\section*{Leveller gradient against copper depletion in a through-silicon via}

Two gradients compete inside a via during copper plating. Copper becomes scarcer towards the floor, which slows growth there. The leveller, which inhibits growth, also becomes scarcer towards the floor, which speeds growth there. To first order in the depletion, the floor outgrows the mouth if
\begin{equation}
\frac{k_l}{D_l}\,\frac{K l_0}{1+K l_0} > \frac{i_0}{nFD_c c_0}.
\label{eq:criterion}
\end{equation}
Neither the depth nor the radius of the via appears. The problems below derive this criterion and apply it to a via plated at one tenth of a reference current density.

\subsection*{Premises and notation}

The via is a cylinder of radius $a$ and depth $h$. The coordinate $z$ runs from the mouth, $z=0$, to the floor, $z=h$. Wall and floor are both plated. The copper ion concentration is $c$, the leveller concentration is $l$, and their values at the mouth are held at $c_0$ and $l_0$. The premises are:
\begin{itemize}
\item Transport in the via is steady diffusion with constant coefficients $D_c$ and $D_l$, without convection or migration. The shape of the via is taken as fixed at the instant considered.
\item All current deposits copper, with $n=2$ electrons per ion. The current density $i$ is counted as positive for deposition.
\item The electrode potential is uniform over the metal, and growth is proportional to $c/(1+Kl)$. With $i_0$ the current density at the mouth,
\begin{equation}
\frac{i}{i_0}=\frac{c}{c_0}\,\frac{1+Kl_0}{1+Kl}.
\label{eq:growth}
\end{equation}
\item The metal surface consumes leveller at the rate $k_l l$ per unit area.
\end{itemize}
Until Problem 4, $c$ and $l$ are also taken as uniform over each cross-section.

Three abbreviations shorten the algebra. The first two are inverse lengths and the third is a pure number between 0 and 1:
\begin{equation}
\kappa_c=\frac{i_0}{nFD_cc_0},\qquad
\kappa_l=\frac{k_l}{D_l},\qquad
\theta=\frac{Kl_0}{1+Kl_0}.
\label{eq:abbr}
\end{equation}
Weak depletion means that $\kappa_c$ and $\kappa_l$ are both proportional to a small parameter $\lambda$, at fixed geometry and fixed $Kl_0$. ``First order'' means first order in $\lambda$.

\subsection*{Problem 1: How far does copper fall towards the floor?}

Find $c(z)$ to first order.

\textbf{Solution.} Consider a slice of thickness $dz$. Its cross-section is $\pi a^2$ and its plated wall area is $2\pi a\,dz$. The copper flux towards the floor is $J=-D_c\,dc/dz$. In the steady state, the difference between inflow and outflow is deposited on the wall:
\begin{equation}
-\pi a^2\frac{dJ}{dz}=2\pi a\,\frac{i}{nF}
\quad\Longrightarrow\quad
D_c\frac{d^2c}{dz^2}=\frac{2i}{nFa}.
\end{equation}
The flux that reaches the floor is deposited there, so $J(h)=i(h)/(nF)$.

By (\ref{eq:growth}), $i$ differs from $i_0$ by terms of first order. Consumption is itself of first order, so replacing $i$ by $i_0$ in it changes $c$ at second order. With this replacement, the flux at depth $z$ supplies the floor and all the wall below $z$:
\begin{equation}
-\frac{dc}{dz}=\kappa_c c_0\left[1+\frac{2(h-z)}{a}\right].
\end{equation}
Integration from the mouth gives
\begin{equation}
\frac{c(z)}{c_0}=1-\kappa_c\,g(z),\qquad
g(z)=z+\frac{2hz-z^2}{a}.
\label{eq:copper}
\end{equation}
At the floor, the geometry enters through one length,
\begin{equation}
G=g(h)=h+\frac{h^2}{a}.
\label{eq:G}
\end{equation}
The term $h$ comes from deposition on the floor, and $h^2/a$ from deposition on the wall.

\subsection*{Problem 2: How far does the leveller fall?}

Solve for $l(z)$ and expand the solution to first order.

\textbf{Solution.} The same slice balance, with $k_l l$ in place of $i/(nF)$, gives
\begin{equation}
\frac{d^2l}{dz^2}=\mu^2 l,\qquad \mu^2=\frac{2\kappa_l}{a},
\qquad \left.\frac{dl}{dz}\right|_{h}=-\kappa_l\,l(h).
\end{equation}
This problem is linear. Since $\kappa_l/\mu=a\mu/2$, its solution with $l(0)=l_0$ is
\begin{equation}
\frac{l(z)}{l_0}=
\frac{\cosh\mu(h-z)+\frac{a\mu}{2}\sinh\mu(h-z)}
{\cosh\mu h+\frac{a\mu}{2}\sinh\mu h}.
\label{eq:leveller}
\end{equation}
Expand in powers of $\mu$. The numerator is $1+\mu^2[(h-z)^2+a(h-z)]/2$ and the denominator is $1+\mu^2(h^2+ah)/2$, each up to terms in $\mu^4$. Their quotient is
\begin{equation}
\frac{l(z)}{l_0}=1-\frac{\mu^2}{2}\left(2hz-z^2+az\right)+\dots
=1-\kappa_l\,g(z)+\dots
\label{eq:levfirst}
\end{equation}
The function $g(z)$ is the one found for copper. To first order both species are consumed at a uniform rate over the same surface, so their profiles have the same shape and differ in the factor $\kappa_c$ or $\kappa_l$.

\subsection*{Problem 3: Which gradient wins?}

Combine the two profiles into the ratio of floor growth to mouth growth, and find the condition for this ratio to exceed one.

\textbf{Solution.} Insert (\ref{eq:copper}) and (\ref{eq:levfirst}) into (\ref{eq:growth}). The leveller factor becomes
\begin{equation}
\frac{1+Kl_0}{1+Kl_0(1-\kappa_l g)}
=\frac{1}{1-\theta\kappa_l g}
=1+\theta\kappa_l g+\dots
\end{equation}
Multiplication by $1-\kappa_c g$ gives, to first order,
\begin{equation}
\frac{i(z)}{i_0}=1+g(z)\left(\kappa_l\theta-\kappa_c\right).
\label{eq:ratio}
\end{equation}
At the floor $g=G$, which is positive. The floor therefore outgrows the mouth if $\kappa_l\theta>\kappa_c$, and this is (\ref{eq:criterion}).

Three consequences follow.
\begin{itemize}
\item \emph{The geometry scales the difference.} At the floor, the bracket in (\ref{eq:ratio}) fixes the sign of the first-order difference, and for a given bracket its magnitude is proportional to $G$. A deeper or narrower via has a larger $G$, so it amplifies whichever tendency the bath and the current density have set.
\item \emph{Growth varies steadily with depth.} The derivative $g'(z)=1+2(h-z)/a$ is positive throughout the via. If the criterion holds, growth rises all the way from mouth to floor. If the inequality is reversed, growth falls all the way.
\item \emph{There is a threshold current density.} Solving $\kappa_c=\kappa_l\theta$ for $i_0$ gives
\begin{equation}
i^*=nFD_cc_0\,\frac{k_l}{D_l}\,\frac{Kl_0}{1+Kl_0},
\label{eq:istar}
\end{equation}
and the floor outgrows the mouth for $i_0<i^*$.
\end{itemize}
If $\kappa_l\theta$ and $\kappa_c$ are equal, the first-order term vanishes and terms of second order decide. The criterion thus settles the sign for fixed $\kappa_c/\kappa_l\neq\theta$ and sufficiently small $\lambda$.

\subsection*{Problem 4: Does the via have to be a cylinder?}

Drop the assumption of uniform cross-sections, and let the via have any shape with a smooth metal surface. Show that the criterion is unchanged.

\textbf{Solution.} Steady diffusion means $\nabla^2c=0$ and $\nabla^2l=0$ in the electrolyte. Define a length $\varphi$ at each point of the via by
\begin{equation}
\nabla^2\varphi=0,\qquad
\varphi=0\ \text{on the mouth plane},\qquad
\frac{\partial\varphi}{\partial\nu}=1\ \text{on the metal},
\end{equation}
where $\nu$ points from the electrolyte into the metal. To first order the metal consumes copper at the uniform rate $i_0/(nF)$ and leveller at the uniform rate $k_ll_0$. Both boundary conditions are met by
\begin{equation}
c=c_0(1-\kappa_c\varphi),\qquad l=l_0(1-\kappa_l\varphi).
\end{equation}
The algebra of Problem 3 then applies with $\varphi$ in place of $g$:
\begin{equation}
\frac{i}{i_0}=1+\varphi\left(\kappa_l\theta-\kappa_c\right).
\end{equation}

It remains to show that $\varphi$ is positive on the metal. A harmonic function takes its minimum on the boundary. At a minimum on the metal the derivative towards the metal could not be positive, yet it equals 1 there. The minimum therefore lies on the mouth plane, where $\varphi=0$, and $\varphi>0$ everywhere below it. Each point of the metal below the mouth plane outgrows the mouth if (\ref{eq:criterion}) holds.

For the cylinder, this also shows what the one-dimensional result means. Averaging $\nabla^2\varphi=0$ over a cross-section gives $\bar\varphi''=-2/a$, with $\bar\varphi(0)=0$ and $\bar\varphi'(h)=1$. These conditions define $g(z)$. Hence $G$ is the mean of $\varphi$ over the floor, and (\ref{eq:ratio}) at $z=h$ gives the mean growth of the floor to first order.

\subsection*{Problem 5: How much leveller is needed?}

Hold $i_0$ fixed by adjusting the potential, and take $K$ and $k_l$ as unaffected by that adjustment. Find the leveller concentrations that satisfy the criterion.

\textbf{Solution.} Multiply $\kappa_l\theta>\kappa_c$ by the positive factor $1+Kl_0$:
\begin{equation}
\kappa_l Kl_0>\kappa_c(1+Kl_0)
\quad\Longrightarrow\quad
(\kappa_l-\kappa_c)\,Kl_0>\kappa_c.
\end{equation}
If $\kappa_l>\kappa_c$, the condition is
\begin{equation}
Kl_0>\frac{\kappa_c}{\kappa_l-\kappa_c}.
\label{eq:minlev}
\end{equation}
If $\kappa_l\le\kappa_c$, the left side is not positive and no leveller concentration satisfies the criterion. The reason is that $\theta$ stays below 1: adding leveller strengthens the inhibition at the mouth and at the floor alike, and the relative fall of the leveller concentration remains $\kappa_lG$. In that case $i_0$ must be lowered, or $k_l/D_l$ or $D_cc_0$ raised.

\subsection*{Problem 6: A 20 $\times$ 60 micron via at one tenth of the current density}

A model via has a diameter of 20 $\mu$m and a depth of 60 $\mu$m. The usual current density at the mouth is assumed to be 5 mA/cm$^2$, and the via is plated at one tenth of it. Further assumed parameters are:
\begin{itemize}
\item copper: $c_0=$ 1000 mol/m$^3$ and $D_c=$ 500 $\mu$m$^2$/s;
\item leveller: $l_0=$ 0.02 mol/m$^3$, $D_l=$ 100 $\mu$m$^2$/s, $k_l=$ 0.02 $\mu$m/s and $K=$ 100 m$^3$/mol.
\end{itemize}
The values of $K$ and $k_l$ are assumed to be the same at both current densities. Does the floor outgrow the mouth?

\textbf{Solution.} The radius is half the diameter, $a=$ 10 $\mu$m, and (\ref{eq:G}) gives $G=$ 420 $\mu$m. The leveller has $Kl_0=$ 2, hence $\theta=$ 0.667. Its side of the criterion is $\kappa_l\theta=$ 133 m$^{-1}$ at both current densities. The copper side is proportional to $i_0$:

\begin{center}
\begin{tabular}{lcc}
 & usual & one tenth \\
\hline
$i_0$ (mA/cm$^2$) & 5 & 0.500 \\
$\kappa_c$ (m$^{-1}$) & 518 & 51.8 \\
copper depletion at floor, $\kappa_cG$ & 0.218 & 0.0218 \\
leveller depletion at floor, $\kappa_lG$ & 0.0840 & 0.0840 \\
$i(h)/i_0$, first order & 0.838 & 1.034 \\
$i(h)/i_0$, with feedback & 0.854 & 1.032 \\
\end{tabular}
\end{center}

At one tenth of the usual current density the criterion is met and the floor outgrows the mouth. At the usual current density it is not met, and the floor lags. The threshold (\ref{eq:istar}) lies between the two, at $i^*=$ 1.29 mA/cm$^2$.

The last row of the table tests the first-order result. It keeps the one-dimensional model but lets consumption follow the local concentrations. The leveller profile is (\ref{eq:leveller}). Divide the depth into $N=10$ slices of thickness $\delta=h/N$, and write $C_j=c(j\delta)/c_0$ and $q_j=(1+Kl_0)/[1+Kl(j\delta)]$. The copper balances are
\begin{equation}
C_{j-1}-2C_j+C_{j+1}=\frac{2\kappa_c\delta^2}{a}\,q_jC_j,
\qquad 1\le j\le N-1,
\end{equation}
\begin{equation}
C_{N-1}-C_N=\kappa_c\left(\delta+\frac{\delta^2}{a}\right)q_NC_N,
\qquad C_0=1.
\end{equation}
The second line is the balance of the half slice next to the floor. These linear equations give $C_N$, and the growth ratio is $q_NC_N$. It lies on the same side of 1 as the first-order value at both current densities.

Equation (\ref{eq:minlev}) shows what the leveller can do. At one tenth of the usual current density, $Kl_0$ must exceed 0.350, and the bath satisfies this. At the usual current density, $\kappa_l=$ 200 m$^{-1}$ is smaller than $\kappa_c$, so in the first-order model no leveller concentration makes the floor outgrow the mouth.

Finally, halve both dimensions, to a diameter of 10 $\mu$m and a depth of 30 $\mu$m. Then $G$ is halved to 210 $\mu$m. At one tenth of the usual current density, the first-order lead of the floor falls from 3.42 \% to 1.71 \%. The threshold $i^*$ stays where it was: the bath and the current density set whether there is a lead, and for a given bath and current density its first-order size is proportional to $G$.

The halved via changes from a leading to a lagging floor at the same current density as the original via, but its growth ratio stays closer to 1 on both sides of this threshold. The plot shows the first-order ratio $i(h)/i_0$ for both vias against $i_0$, with the bath parameters of Problem 6 held fixed. The two lines cross at $i^*=$ 1.29 mA/cm$^2$, where the ratio is 1, and the line of the larger via is twice as steep.

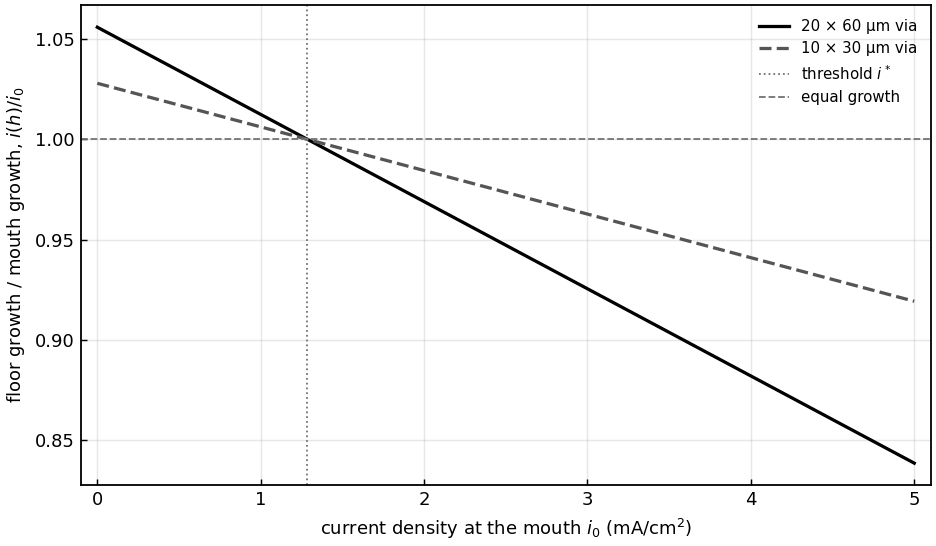

